## The model and the claim

**Student:** I want the sheet resistance of a laser-annealed silicon junction from a four-point probe with a pitch of a few micrometres. The junction leaks, but nothing is wired to the substrate. Why should a conductor that leads nowhere change my reading?

**Lecturer:** Current can enter it near one contact and come back near another. To find the effect we fix a model. The annealed layer is an infinite plane sheet with a uniform, isotropic sheet resistance $R_s$. At potential $\phi(\mathbf r)$ it carries a current per unit width $\mathbf j=-\nabla\phi/R_s$. The substrate is an equipotential at $\phi_b$. The junction passes a current per unit area $Gu$ from sheet to substrate, where $u=\phi-\phi_b$ and the area conductance $G>0$ is uniform. "Floating" means that the net current into the substrate is zero.

**Student:** A junction is a diode, and you have turned it into a resistor.

**Lecturer:** That is a premise. $G$ is the slope of the junction's current density against voltage at zero bias, and we calculate the linear response. The contacts are four points on a line, numbered 1 to 4, with pitch $s$. A current $I$ enters at contact 1 and leaves at contact 4. Contacts 2 and 3 draw no current and read $V=\phi_2-\phi_3$, which equals $u_2-u_3$ because $\phi_b$ is uniform. Since $R_sG$ is an inverse area, we can define a leakage length and a reduced pitch,

$$L=\frac{1}{\sqrt{R_sG}},\qquad x=\frac sL.\tag{1}$$

**Student:** And what do you count as the error?

**Lecturer:** Write $V/I=(R_s/\pi)F$. We shall find that $F\to\ln2$ as $G\to0$. The apparent sheet resistance, obtained by ignoring the leakage, and its fractional error are therefore

$$R_{\rm app}=\frac{\pi}{\ln2}\frac VI,\qquad \varepsilon=\frac{R_{\rm app}}{R_s}-1=\frac{F}{\ln2}-1.\tag{2}$$

The claim is that

$$\frac VI=\frac{R_s}{\pi}\left[K_0(x)-K_0(2x)\right],\tag{3}$$

with $K_0$ the modified Bessel function of the second kind, and that for $x\ll1$ the error reduces to

$$\varepsilon_2=-\frac{x^2}{\ln2}\left[\frac34\left(\ln\frac2x-\gamma+1\right)-\ln2\right].\tag{4}$$

Here $\gamma$ is Euler's constant, and the subscript marks the power of $x$ that is kept.

## First derivation: the steady field of one contact

**Lecturer:** In the steady state, the current injected into a patch of sheet leaves it sideways or through the junction:

$$\nabla\cdot\mathbf j+Gu=S,\qquad S=I\left[\delta(\mathbf r-\mathbf r_1)-\delta(\mathbf r-\mathbf r_4)\right].$$

With $\nabla\phi=\nabla u$ this becomes

$$\nabla^2u-\frac{u}{L^2}=-R_sS.\tag{5}$$

We require $u\to0$ far from the contacts. That makes the solution unique. The difference $g$ of two solutions is smooth, vanishes at infinity and obeys $\nabla^2g=g/L^2$. At a positive maximum the left side could not be positive while the right side would be. A negative minimum fails in the same way, so $g=0$.

**Student:** Setting $u$ to zero at infinity looks like grounding the substrate, and you promised that it floats.

**Lecturer:** The condition concerns the voltage across the junction and leaves $\phi_b$ free. Floating requires $\int Gu\,d^2r=0$, and we shall check that on the solution. Equation (5) is linear, so take one contact at a time. Its field depends on the distance $r$ from the contact. With $z=r/L$, and primes for derivatives in $z$, it obeys

$$u''+\frac{u'}{z}-u=0\qquad(z>0).\tag{6}$$

Define

$$K_0(z)=\int_0^\infty e^{-z\cosh v}\,dv.\tag{7}$$

Putting this into the left side of (6) gives

$$\int_0^\infty\left(\sinh^2v-\frac{\cosh v}{z}\right)e^{-z\cosh v}\,dv=-\frac1z\Big[\sinh v\;e^{-z\cosh v}\Big]_0^\infty=0.$$

So $K_0$ is a solution. Because $\cosh v\ge1$, both it and its derivative decay exponentially at large $z$.

**Student:** My contacts sit at small $z$, though, and I see no Euler constant in that integral.

**Lecturer:** Substitute $w=\cosh v$, then add and subtract $1/w$:

$$K_0(z)=\int_1^\infty\frac{e^{-zw}}{w}\,dw+\int_1^\infty e^{-zw}\left(\frac{1}{\sqrt{w^2-1}}-\frac1w\right)dw.$$

The first term is the exponential integral $E_1(z)$, whose known behaviour as $z\to0$ is $-\ln z-\gamma+o(1)$. The second converges at $z=0$, where it equals $[\operatorname{arcosh}w-\ln w]_1^\infty=\ln2$. Hence

$$K_0(z)=\Lambda(z)+o(1),\qquad \Lambda(z)=\ln\frac2z-\gamma.\tag{8}$$

For the higher terms, try the Frobenius form

$$u=\sum_{n=0}^\infty\left(\frac z2\right)^{2n}(a_n\Lambda+b_n).$$

The operator $d^2/dz^2+z^{-1}d/dz$ turns $(z/2)^{2n}$ into $n^2(z/2)^{2n-2}$. It turns $(z/2)^{2n}\Lambda$ into $(z/2)^{2n-2}(n^2\Lambda-n)$. Comparing coefficients in (6) gives, for $n\ge1$,

$$n^2a_n=a_{n-1},\qquad n^2b_n-na_n=b_{n-1}.$$

The start $a_0=0$, $b_0=1$ gives the solution $\sum_n(z/2)^{2n}/(n!)^2$. It grows without bound, so the condition at infinity excludes it. The start that matches (8) is $a_0=1$, $b_0=0$. It gives $a_n=1/(n!)^2$ and $b_n=H_n/(n!)^2$, where $H_n=1+\frac12+\dots+\frac1n$ and $H_0=0$. Equation (6) is of second order, so $a_0$ and $b_0$ identify the solution, and

$$K_0(z)=\sum_{n=0}^\infty\frac{(z/2)^{2n}}{(n!)^2}\left[\Lambda(z)+H_n\right].\tag{9}$$

The factorials make this converge for every $z>0$.

**Student:** You still have no amplitude, and the substrate still has to float.

**Lecturer:** Put $u=AK_0(z)$. The sheet current crossing a circle of radius $r$ is $-(2\pi A/R_s)\,zK_0'(z)$. By (9), $-zK_0'\to1$ as the circle shrinks. That current must tend to $I$, so $A=R_sI/2\pi$. Adding the two current contacts,

$$u(\mathbf r)=\frac{R_sI}{2\pi}\left[K_0\!\left(\frac{|\mathbf r-\mathbf r_1|}{L}\right)-K_0\!\left(\frac{|\mathbf r-\mathbf r_4|}{L}\right)\right].\tag{10}$$

Now for the substrate. Equation (6) says that $zK_0=(zK_0')'$, and $GR_sL^2=1$. The first term of (10) therefore sends through the junction a total current

$$I\int_0^\infty zK_0(z)\,dz=I\,\big[zK_0'\big]_0^\infty=I.$$

The second term sends $-I$. The net current is zero, as a floating substrate requires.

**Student:** So in the field of one contact the whole current leaks away, however small $G$ is. How can the error be small?

**Lecturer:** Look at where it leaks. Stopping the same integral at a small $z$ gives the fraction lost within that radius, $\frac12z^2\left[\Lambda(z)+\frac12\right]$ to leading order. At the voltage contacts $z$ is $x$ or $2x$, so this fraction tends to zero with $x$.

Now read the voltage. Contact 2 lies at distance $s$ from contact 1 and $2s$ from contact 4. For contact 3 the distances are exchanged. Thus

$$u_2=-u_3=\frac{R_sI}{2\pi}\left[K_0(x)-K_0(2x)\right],$$

and $V=u_2-u_3$ gives (3).

To expand it, use (9) with $\Lambda(2x)=\Lambda(x)-\ln2$. The terms with $n=0$ leave $\ln2$, which is the promised limit for $G\to0$. Writing $\Lambda$ for $\Lambda(x)$,

$$F=\ln2-\sum_{n=1}^\infty\frac{(x/2)^{2n}}{(n!)^2}\left[(4^n-1)(\Lambda+H_n)-4^n\ln2\right].\tag{11}$$

The term with $n=1$ is $-\frac14x^2\left[3(\Lambda+1)-4\ln2\right]$. Divide it by $\ln2$, as (2) prescribes, and you have (4). Collecting the constants gives the equivalent form

$$\varepsilon_2=-\frac{3x^2}{4\ln2}\ln\frac{x_0}{x},\qquad x_0=2^{-1/3}e^{1-\gamma},\tag{12}$$

where $x_0$ = 1.21.

**Student:** You dropped infinitely many terms. Do they add to the error or take away from it?

**Lecturer:** The first of them contributes

$$\varepsilon_4=-\frac{x^4}{64\ln2}\left[15\left(\Lambda+\frac32\right)-16\ln2\right].$$

In general, the bracket in (11) is positive when $\Lambda+H_n>\ln2/(1-4^{-n})$. The left side of this inequality rises with $n$ and the right side falls. It therefore holds for all $n\ge1$ if it holds for $n=1$, and that is the condition $x<x_0$. In this range every term lowers $F$, so

$$\varepsilon<\varepsilon_2<0\qquad(0<x<x_0).\tag{13}$$

The reading is too low, and (4) understates by how much.

## Second derivation: adding up spreading charge

**Student:** The constant under that logarithm came from splitting an integral and matching a series. I would like to see it again without the radial equation and without that series.

**Lecturer:** Then we build the steady state out of transients. Give the junction a uniform capacitance $C>0$ per unit area, so that the sheet holds a charge $Cu$ per unit area. Charge conservation reads $C\,\partial_tu=-\nabla\cdot\mathbf j-Gu+S$, or

$$\frac{\partial u}{\partial t}=D\nabla^2u-\frac u\tau+\frac SC,\qquad D=\frac{1}{R_sC},\qquad\tau=\frac CG.\tag{14}$$

**Student:** Now you have a parameter that was not in the problem.

**Lecturer:** It will cancel, through $DC=1/R_s$ and $D\tau=L^2$. Deposit a charge $Q$ at the origin of an uncharged sheet at $t=0$. With the Fourier convention $\hat u(\mathbf k)=\int u\,e^{-i\mathbf k\cdot\mathbf r}d^2r$, each mode starts at $Q/C$ and then obeys $\partial_t\hat u=-(Dk^2+1/\tau)\hat u$. So

$$\hat u=\frac QC\,e^{-Dk^2t-t/\tau}.$$

The inverse transform is a product of two Gaussian integrals, one for each Cartesian direction, each of the form

$$\int_{-\infty}^\infty\frac{dk}{2\pi}\,e^{ik\xi-Dk^2t}=\frac{e^{-\xi^2/4Dt}}{\sqrt{4\pi Dt}}.$$

The voltage left by the packet at distance $r$ and age $t$ is therefore

$$u(r,t)=\frac{R_sQ}{4\pi t}\exp\left(-\frac{r^2}{4Dt}-\frac t\tau\right).\tag{15}$$

Its integrated charge is $Qe^{-t/\tau}$. A steady current is a train of packets, $I\,dt$ at contact 1 and $-I\,dt$ at contact 4 in each interval $dt$.

**Student:** Does the substrate float while all this is charging up?

**Lecturer:** Yes. Opposite packets are deposited together and decay at the same rate, so $\int u\,d^2r=0$ at every instant. The net current into the substrate, conduction plus displacement, is $\int(Gu+C\,\partial_tu)\,d^2r$, and it vanishes too.

Let the current run for a time that tends to infinity, so that packets of all ages are present. Each pair gives opposite voltages at contacts 2 and 3, which doubles its contribution to $V$. With the distances $s$ and $2s$,

$$V=\frac{R_sI}{2\pi}\int_0^\infty\frac{dt}{t}\,e^{-t/\tau}\left(e^{-s^2/4Dt}-e^{-s^2/Dt}\right).$$

Introduce the reduced age $\theta=Dt/s^2$. Then $t/\tau=x^2\theta$, the capacitance drops out, and

$$F=\frac12\int_0^\infty\frac{d\theta}{\theta}\,e^{-x^2\theta}\left(e^{-1/4\theta}-e^{-1/\theta}\right).\tag{16}$$

**Student:** That does not look like (3).

**Lecturer:** Each of its two terms has the exponent $-x^2\theta-m^2/(4\theta)$, with $m=1$ or $m=2$. The substitution $\theta=(m/2x)e^v$ turns this into $-mx\cosh v$, and $d\theta/\theta$ into $dv$. The term becomes

$$\frac12\int_{-\infty}^\infty e^{-mx\cosh v}\,dv=K_0(mx),$$

by the definition (7). So $F=K_0(x)-K_0(2x)$, which is (3) again.

Equation (16) also settles the sign of the error. At $x=0$, the substitution $q=1/\theta$ makes it a Frullani integral,

$$F(0)=\frac12\int_0^\infty\frac{e^{-q/4}-e^{-q}}{q}\,dq=\frac12\ln4=\ln2.$$

We can therefore write

$$1+\varepsilon=\int_0^\infty P(\theta)\,e^{-x^2\theta}\,d\theta,\qquad P(\theta)=\frac{e^{-1/4\theta}-e^{-1/\theta}}{2\theta\ln2},\tag{17}$$

where $P$ is positive and has unit integral. The ratio $R_{\rm app}/R_s$ is an average of the surviving fraction $e^{-x^2\theta}$ over the ages of the packets. It falls strictly from 1 towards 0 as $x$ grows, so $-1<\varepsilon<0$ for every $x>0$.

**Student:** Then expand the exponential. You get $\varepsilon=-x^2\int\theta P\,d\theta$, proportional to $G$, with no logarithm. That contradicts (4).

**Lecturer:** That integral diverges. At large $\theta$ the weight behaves as $P\simeq3/(8\theta^2\ln2)$, so its first moment grows logarithmically with the upper limit. By monotone convergence $-\varepsilon/x^2$ then tends to infinity as $x\to0$, and $\varepsilon$ has no Taylor expansion in $G$ about zero.

We use a Mellin transform in $y=x^2$ instead. For $\operatorname{Re}p>0$ define

$$M(p)=\int_0^\infty y^{p-1}F\,dy.$$

Insert (16). The double integral converges absolutely, so Fubini's theorem lets us do the $y$ integral first, and it gives $\Gamma(p)\,\theta^{-p}$. What remains consists of two integrals of the form $\int_0^\infty\theta^{-p-1}e^{-b/\theta}d\theta=\Gamma(p)\,b^{-p}$, with $b=\frac14$ and $b=1$. Hence

$$M(p)=\tfrac12\,\Gamma(p)^2\,(4^p-1).\tag{18}$$

$F$ is continuous and $M$ is absolutely integrable along vertical lines in this half-plane, so the inversion theorem gives

$$F=\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}M(p)\,y^{-p}\,dp,\qquad c>0.\tag{19}$$

**Student:** You have traded one integral for another. Where is the expansion?

**Lecturer:** In the poles. By Stirling's formula, $|\Gamma(p)|^2$ falls as $e^{-\pi|\operatorname{Im}p|}$ times a power in any vertical strip of finite width, and $4^p-1$ is bounded there. We may therefore move the line left to $\operatorname{Re}p=-\frac32$, adding the residues at $p=0$ and $p=-1$.

Near $p=0$ we have $\Gamma(p)^2\simeq1/p^2$ and $4^p-1\simeq p\ln4$. The pole is simple, and its residue is $\ln2$.

Near $p=-1$ put $p=-1+\eta$. The recurrence of the gamma function and $\Gamma'(1)=-\gamma$ give

$$\Gamma(p)=\frac{\Gamma(1+\eta)}{\eta(\eta-1)}=-\frac1\eta\left[1+(1-\gamma)\eta+O(\eta^2)\right],$$

so that

$$\Gamma(p)^2=\frac{1}{\eta^2}+\frac{2(1-\gamma)}{\eta}+O(1).$$

The other factors expand as

$$(4^p-1)\,y^{-p}=y\left[-\frac34+\eta\left(\frac12\ln2+\frac34\ln y\right)+O(\eta^2)\right].$$

This time no zero reduces the double pole, so the term in $\ln y$ enters the residue. With the factor $\frac12$ from (18), the coefficient of $1/\eta$ is

$$\frac y2\left[\frac12\ln2+\frac34\ln y-\frac32(1-\gamma)\right]=-x^2\left[\frac34\left(\ln\frac2x-\gamma+1\right)-\ln2\right].$$

Division by $\ln2$ gives (4), with the same constant as before.

**Student:** There is still the integral along the shifted line.

**Lecturer:** Call it $B$, and put $p=-\frac32+i\omega$. On that line $|y^{-p}|=x^3$ and $|4^p-1|\le\frac98$. The reflection formula gives $|\Gamma(\frac12+i\omega)|^2=\pi/\cosh\pi\omega$, and two steps of the recurrence give

$$|\Gamma(p)|^2=\frac{\pi}{(\omega^2+\frac14)(\omega^2+\frac94)\cosh\pi\omega}\le\frac{16\pi}{9\cosh\pi\omega}.$$

Since $\int_{-\infty}^\infty d\omega/\cosh\pi\omega=1$,

$$|B|\le\frac{1}{2\pi}\cdot\frac12\cdot\frac98\cdot\frac{16\pi}{9}\,x^3=\frac{x^3}{2}.$$

Therefore

$$|\varepsilon-\varepsilon_2|\le\frac{x^3}{2\ln2}\qquad(x>0).\tag{20}$$

For $x<x_0$, compare this with (12): the remainder is at most a fraction $2x/[3\ln(x_0/x)]$ of $|\varepsilon_2|$. That fraction tends to zero with $x$, which gives the condition $x\ll1$ a quantitative meaning.

## A model junction

**Student:** Does any of this matter at micrometre pitch?

**Lecturer:** Take a model junction with an assumed sheet resistance of 1000 Ω per square and an assumed area conductance of 10 S/cm². The numbers that follow belong to this model. Equation (1) gives a leakage length of 100 µm, and (2) to (4) give the following readings.

| $s$ (µm) | $x$ | $R_{\rm app}$ (Ω per square) | $\varepsilon$ (%) | $\varepsilon_2$ (%) |
|---|---|---|---|---|
| 2 | 0.0200 | 998 | −0.178 | −0.178 |
| 10 | 0.100 | 973 | −2.71 | −2.70 |
| 20 | 0.200 | 921 | −7.93 | −7.80 |
| 50 | 0.500 | 726 | −27.4 | −23.9 |
| 100 | 1 | 443 | −55.7 | −20.7 |

Before rounding, every row obeys both (13) and (20).

**Student:** Suppose I can accept an error of 1 %.

**Lecturer:** Solving (2) and (3) for that error gives $x$ = 0.0546, a pitch of 5.46 µm for this junction. By (17), every smaller pitch gives a smaller error. The threshold in $x$ does not depend on $R_s$ or $G$, so the largest acceptable pitch scales as $(R_sG)^{-1/2}$.

The magnitude of the error, $-\varepsilon$, is plotted against the pitch on logarithmic axes, together with $-\varepsilon_2$ from (4), for the model junction with $L$ = 100 µm. The two curves are barely distinguishable where they cross the 1 % line, so (4) is enough for choosing the pitch. As $s$ approaches $L$, the approximation falls short and turns over, while the full error keeps growing, as (17) requires.

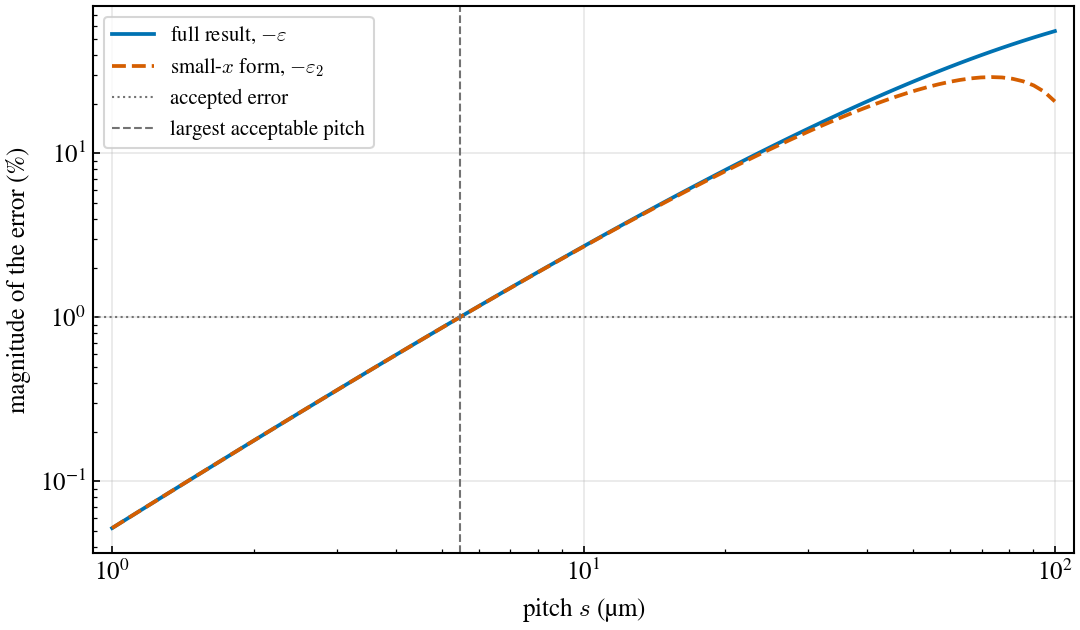

## What each route assumes

**Student:** The two derivations describe the same sheet. Which premises do they share?

**Lecturer:** They share the physical model, which has four parts.

1. The layer is an infinite two-dimensional sheet with uniform, isotropic $R_s$ and uniform $G$. This makes the response to a contact a function of distance alone.
2. Sheet and junction are linear. This lets us add the fields of contacts in the first route and of packets in the second.
3. The substrate is a floating equipotential. This lets us replace $\nabla\phi$ by $\nabla u$ and work with one field.
4. The contacts are collinear, equally spaced points, and the voltage contacts draw no current. This gives the delta-function sources and the distances $s$ and $2s$.

**Student:** And what does the first route add?

**Lecturer:** It assumes a steady state from the start, with $u\to0$ at infinity. It proves uniqueness and checks the floating condition afterwards. Its mathematical inputs are the Frobenius method and the small-argument behaviour of $E_1$, through which $\gamma$ enters. It delivers the whole series (11) and the ordering (13).

**Student:** And the second?

**Lecturer:** It assumes a uniform, linear capacitance, an initially uncharged junction and fields that have a spatial Fourier transform. It obtains the steady reading as a long-time limit, in which the capacitance cancels, and the floating condition holds throughout. Its mathematical inputs are Fubini's theorem, Mellin inversion and the properties of the gamma function, with $\gamma$ entering through $\Gamma'(1)$. It uses (7) to name the result, but its expansion needs no property of $K_0$. It delivers the monotonic fall of the reading and the bound (20).

**Student:** Then their agreement cannot test the equipotential substrate. What does that premise decide?

**Lecturer:** Replace it and see. Let the substrate be a second uniform sheet, with sheet resistance $\beta R_s$ and potential $\psi(\mathbf r)$, and let all fields vanish far from the contacts. With $u=\phi-\psi$, charge conservation in the two sheets reads

$$\nabla^2\phi=R_s(Gu-S),\qquad\nabla^2\psi=-\beta R_sGu.$$

Subtracting shows that $u$ obeys (5) with $L$ replaced by $L/\sqrt{1+\beta}$. The combination $\chi=(\beta\phi+\psi)/(1+\beta)$ obeys $\nabla^2\chi=-\beta R_sS/(1+\beta)$, the equation of a leak-free sheet of resistance $\beta R_s/(1+\beta)$. Since $\phi=\chi+u/(1+\beta)$, the two readings add, and the fractional error $\varepsilon^{(\beta)}$ satisfies

$$1+\varepsilon^{(\beta)}=\frac{\beta}{1+\beta}+\frac{1+\varepsilon\big(x\sqrt{1+\beta}\big)}{1+\beta}.$$

For $x\sqrt{1+\beta}\ll1$, equation (12) then gives

$$\varepsilon^{(\beta)}\simeq-\frac{3x^2}{4\ln2}\ln\frac{x_0}{x\sqrt{1+\beta}}.$$

In this two-sheet model the prefactor is unchanged and the substrate resistance shifts the constant under the logarithm. The equipotential premise is the limit $\beta\to0$. Under the four premises, (3) holds for every $x>0$, and (4) gives the fractional error to within $x^3/(2\ln2)$.